## Premises and conventions

Two dies carry the same pattern. Their images are subtracted over a common region, and the second image is displaced by $u$ along $x$ relative to the first. The derivation uses the following premises.

1. Apart from this displacement the two images are identical. If $g(x,y)$ is the first image, the second is $g(x-u,y)$. Noise is added in a later section.
2. Angle brackets denote an average over image positions that is unchanged when the averaged function is displaced along $x$. For a periodic array this is the average over one full repeat cell. For a random pattern it is the ensemble average, and the image is taken to be wide-sense stationary along $x$.
3. The image is real and has a finite variance and a continuous autocovariance along $x$.

All lengths are referred to the sample plane. The frequency $f$ is in cycles per unit length, so a sinusoid of period $p$ has $f=1/p$ and phase $2\pi fx$.

Let $\mu=\langle g\rangle$ and $\delta=g-\mu$. The autocovariance for a separation $\xi$ along $x$ is

$$
C(\xi)=\langle \delta(x,y)\,\delta(x+\xi,y)\rangle .
$$

Displacing the averaged product by $-\xi$ leaves the average unchanged, so $C(-\xi)=C(\xi)$. By Bochner's theorem, a continuous autocovariance is the Fourier transform of a non-negative spectrum:

$$
C(\xi)=\int_{-\infty}^{\infty}S(f)\,e^{i2\pi f\xi}\,df,\qquad S(f)\ge 0 .
$$

This defines $S$, the two-sided spectrum along $x$. It may contain delta functions, which represent periodic structure. Since $C$ is real and even, $S(-f)=S(f)$. Setting $\xi=0$ fixes the normalisation:

$$
\int_{-\infty}^{\infty}S(f)\,df=C(0)=\langle\delta^2\rangle .
$$

## Variance of the difference image

The difference image is

$$
d(x,y)=g(x,y)-g(x-u,y)=\delta(x,y)-\delta(x-u,y),
$$

because the constant $\mu$ cancels. Its mean is zero, so its variance $D(u)$ equals its mean square. Expanding the square gives

$$
D(u)=\langle\delta(x,y)^2\rangle+\langle\delta(x-u,y)^2\rangle-2\langle\delta(x,y)\,\delta(x-u,y)\rangle .
$$

The first two terms are both $C(0)$, by invariance of the average. The third average is $C(-u)=C(u)$. Therefore

$$
D(u)=2\,[C(0)-C(u)].
$$

In the spectral form of $C(u)$ the sine part of the exponential is odd in $f$ and $S$ is even, so the sine part integrates to zero. What remains is

$$
C(u)=\int_{-\infty}^{\infty}S(f)\cos(2\pi fu)\,df .
$$

Substitution gives the residual variance for any displacement:

$$
\boxed{D(u)=2\int_{-\infty}^{\infty}S(f)\,[1-\cos(2\pi fu)]\,df}
$$

The identity $1-\cos\theta=2\sin^2(\theta/2)$ turns this into

$$
D(u)=4\int_{-\infty}^{\infty}S(f)\sin^2(\pi fu)\,df .
$$

The subtraction thus multiplies the spectrum by $4\sin^2(\pi fu)$. Structure at $f=0$, which does not vary along $x$, leaves no residual.

## Small displacements

Define the second moment of the spectrum,

$$
M_2=\int_{-\infty}^{\infty}f^2S(f)\,df,
$$

and let it be finite and positive. Since $|\sin t|\le|t|$, for $u\ne0$

$$
0\le\frac{4\sin^2(\pi fu)}{u^2}\le(2\pi f)^2 .
$$

For each $f$ the middle expression tends to $(2\pi f)^2$ as $u\to0$. The upper bound, multiplied by $S(f)$, has the finite integral $(2\pi)^2M_2$. The dominated convergence theorem therefore permits the limit under the integral:

$$
\lim_{u\to0}\frac{D(u)}{u^2}=(2\pi)^2M_2 .
$$

The small-displacement form is

$$
\boxed{D(u)\simeq Q(u)=(2\pi u)^2\int_{-\infty}^{\infty}f^2S(f)\,df}
$$

where $\simeq$ means that $D/Q\to1$ as $u\to0$. The same inequality gives $D(u)\le Q(u)$ at every $u$, so the quadratic form never underestimates the residual variance.

### A bound on the difference between the two forms

For $\theta\ge0$, start from $1-\cos\theta\le\theta^2/2$. Integration from 0 to $\theta$ gives

$$
\theta-\sin\theta\le\frac{\theta^3}{6}.
$$

A second integration gives

$$
\frac{\theta^2}{2}+\cos\theta-1\le\frac{\theta^4}{24}.
$$

Rearranged and doubled, this is

$$
2(1-\cos\theta)\ge\theta^2-\frac{\theta^4}{12}.
$$

Both sides are even in $\theta$, so the inequality holds for negative $\theta$ too. Now suppose that $S(f)=0$ for $|f|>f_c$. Put $\theta=2\pi fu$, multiply by $S(f)$ and integrate. In the quartic term $f^4\le f_c^2f^2$ wherever $S$ is non-zero, so for $u\ne0$

$$
0\le1-\frac{D(u)}{Q(u)}\le\frac{(2\pi f_cu)^2}{12}.
$$

## The cutoff set by the optics

Let the objective have numerical aperture $\mathrm{NA}$ and let the vacuum wavelength be $\lambda$. For one source point, each field component in the image contains transverse frequencies $\mathbf q$ with $|\mathbf q|\le\mathrm{NA}/\lambda$:

$$
E(\mathbf r)=\int_{|\mathbf q|\le \mathrm{NA}/\lambda}A(\mathbf q)\,e^{i2\pi\mathbf q\cdot\mathbf r}\,d^2q .
$$

Its intensity $|E|^2$ contains products of $A(\mathbf q)$ and $A^*(\mathbf q')$ that oscillate at $\mathbf q-\mathbf q'$. The triangle inequality gives $|\mathbf q-\mathbf q'|\le2\,\mathrm{NA}/\lambda$. Intensities from mutually incoherent source points and from orthogonal field components add, and addition creates no new frequencies. Hence the spectrum vanishes beyond

$$
f_c=\frac{2\,\mathrm{NA}}{\lambda}.
$$

With this cutoff $M_2$ is finite, since $M_2\le f_c^2\,C(0)$. A tighter bound follows when the part of the variance at $f=0$ is removed, because that part does not contribute to $M_2$. If $V_x$ is the variance carried by $f\ne0$, then

$$
D(u)\le Q(u)\le(2\pi f_cu)^2V_x .
$$

This bound needs the contrast of the image and the optical cutoff, but not the shape of the spectrum.

## Application to a periodic memory array

Let the array image repeat with period $p$ along $x$ and period $q$ along $y$. The optical cutoff leaves a finite Fourier sum,

$$
g(x,y)=\sum_{m,n}c_{mn}\,e^{i2\pi(mx/p+ny/q)},\qquad c_{-m,-n}=c_{mn}^* .
$$

The condition on $c_{mn}$ makes the image real. Displacement by $u$ multiplies $c_{mn}$ by $e^{-i2\pi mu/p}$, so the difference image has coefficients

$$
c_{mn}\left(1-e^{-i2\pi mu/p}\right).
$$

Parseval's theorem over one repeat cell gives

$$
D(u)=\sum_{m,n}|c_{mn}|^2\left|1-e^{-i2\pi mu/p}\right|^2
=2\sum_{m,n}|c_{mn}|^2\left[1-\cos\frac{2\pi mu}{p}\right].
$$

This is the general result for a spectrum of lines at $f=m/p$ with weights $\sum_n|c_{mn}|^2$ for $m\ne0$. The weights at $m$ and $-m$ are equal. For $m\ge1$ define their sum as

$$
b_m^2=2\sum_n|c_{mn}|^2 .
$$

Here $b_m$ is the root-mean-square (rms) signal in harmonic $m$ along $x$, with all structure along $y$ included. With $M$ the highest harmonic passed,

$$
D(u)=2\sum_{m=1}^{M}b_m^2\left[1-\cos\frac{2\pi mu}{p}\right],\qquad M\le f_cp .
$$

The small-displacement form becomes

$$
Q(u)=\left(\frac{2\pi u}{p}\right)^2K,\qquad K=\sum_{m=1}^{M}m^2b_m^2,
$$

so that $M_2=K/p^2$. Differentiating the finite Fourier sum multiplies each coefficient by $i2\pi m/p$, and Parseval's theorem then gives

$$
\left\langle\left(\frac{\partial g}{\partial x}\right)^2\right\rangle=\frac{(2\pi)^2K}{p^2},
\qquad
Q(u)=u^2\left\langle\left(\frac{\partial g}{\partial x}\right)^2\right\rangle .
$$

The quadratic residual is therefore the squared displacement times the mean-square image slope. The full expression also shows that $D(p)=0$: a misregistration by one whole period leaves no residual inside the array.

## Comparison with image noise

Let the two recorded images also contain noise of zero mean and variance $s^2$ each. The two noise signals are taken as uncorrelated with each other and with the pattern. All cross terms between noise and pattern, and between the two noise signals, then average to zero. The total variance is

$$
D_{\mathrm{tot}}(u)=D(u)+2s^2 .
$$

Setting $Q(u)=2s^2$ defines the displacement

$$
u_s=\frac{\sqrt2\,s}{2\pi\sqrt{M_2}}=\frac{p\,s}{\pi\sqrt{2K}} .
$$

Because $D\le Q$, every displacement with $|u|\le u_s$ keeps the misregistration variance at or below the noise variance of the difference image.

## Numerical illustration: static memory array at 266 nm

Consider a model static memory array imaged at 266 nm. The assumed numerical aperture is 0.9, the assumed repeat period along $x$ is 500 nm, and the assumed misregistration is 5 nm. Signals are divided by the mean image signal, so $\mu=1$. The noise in each image has an assumed rms value of 0.003.

The cutoff corresponds to an image period $1/f_c=$ 148 nm. This gives $f_cp=$ 3.38, so the harmonics $m=1,2,3$ can be present. Their assumed rms signals and the resulting terms of $D(u)$ are as follows.

| $m$ | Assumed $b_m$ | Term of $D(u)$ | Share of $D(u)$ in percent |
|---|---|---|---|
| 1 | 0.10 | 3.95 × 10⁻⁵ | 57.8 |
| 2 | 0.04 | 2.52 × 10⁻⁵ | 37.0 |
| 3 | 0.01 | 3.54 × 10⁻⁶ | 5.19 |

The ratio of the second term to the first is 0.639, while the corresponding ratio of image variances, $b_2^2/b_1^2$, is 0.160. The subtraction has raised the weight of the second harmonic relative to the first.

The sum of the terms gives an rms residual $\sqrt{D(u)}$ of 0.8261 percent of the mean signal. The quadratic form gives 0.8264 percent. The relative shortfall $1-D/Q$ is 8.31 × 10⁻⁴, below the derived limit $(2\pi f_cu)^2/12=$ 0.00377. The bound that uses the contrast and the cutoff, $2\pi f_c|u|\sqrt{V_x}$, is 2.30 percent.

With noise included, the rms difference signal is 0.929 percent of the mean. The displacement at which the quadratic form equals the noise variance is $u_s=$ 2.5669 nm. For $0<u<p/6$ every sine in $dD/du$ is positive, so $D$ increases there and the full equation $D(u)=2s^2$ has at most one root in that interval. Its numerical solution is 2.5671 nm. The assumed misregistration exceeds this value, and in this model misregistration contributes more variance to the difference image than noise does.

The plot below shows the rms residual from misregistration against the displacement up to half a period, in the full and the quadratic form, for $p=$ 500 nm, the harmonics of the table and $s=$ 0.003. The two curves are indistinguishable where they cross the noise level at $u_s$. At large displacements the quadratic form keeps rising, while the full residual levels off towards 20.1 percent of the mean signal at $u=p/2$.

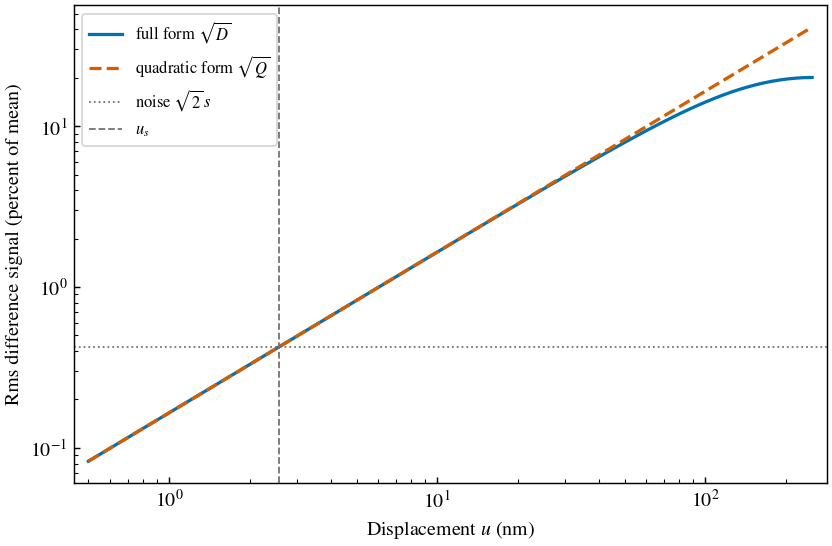

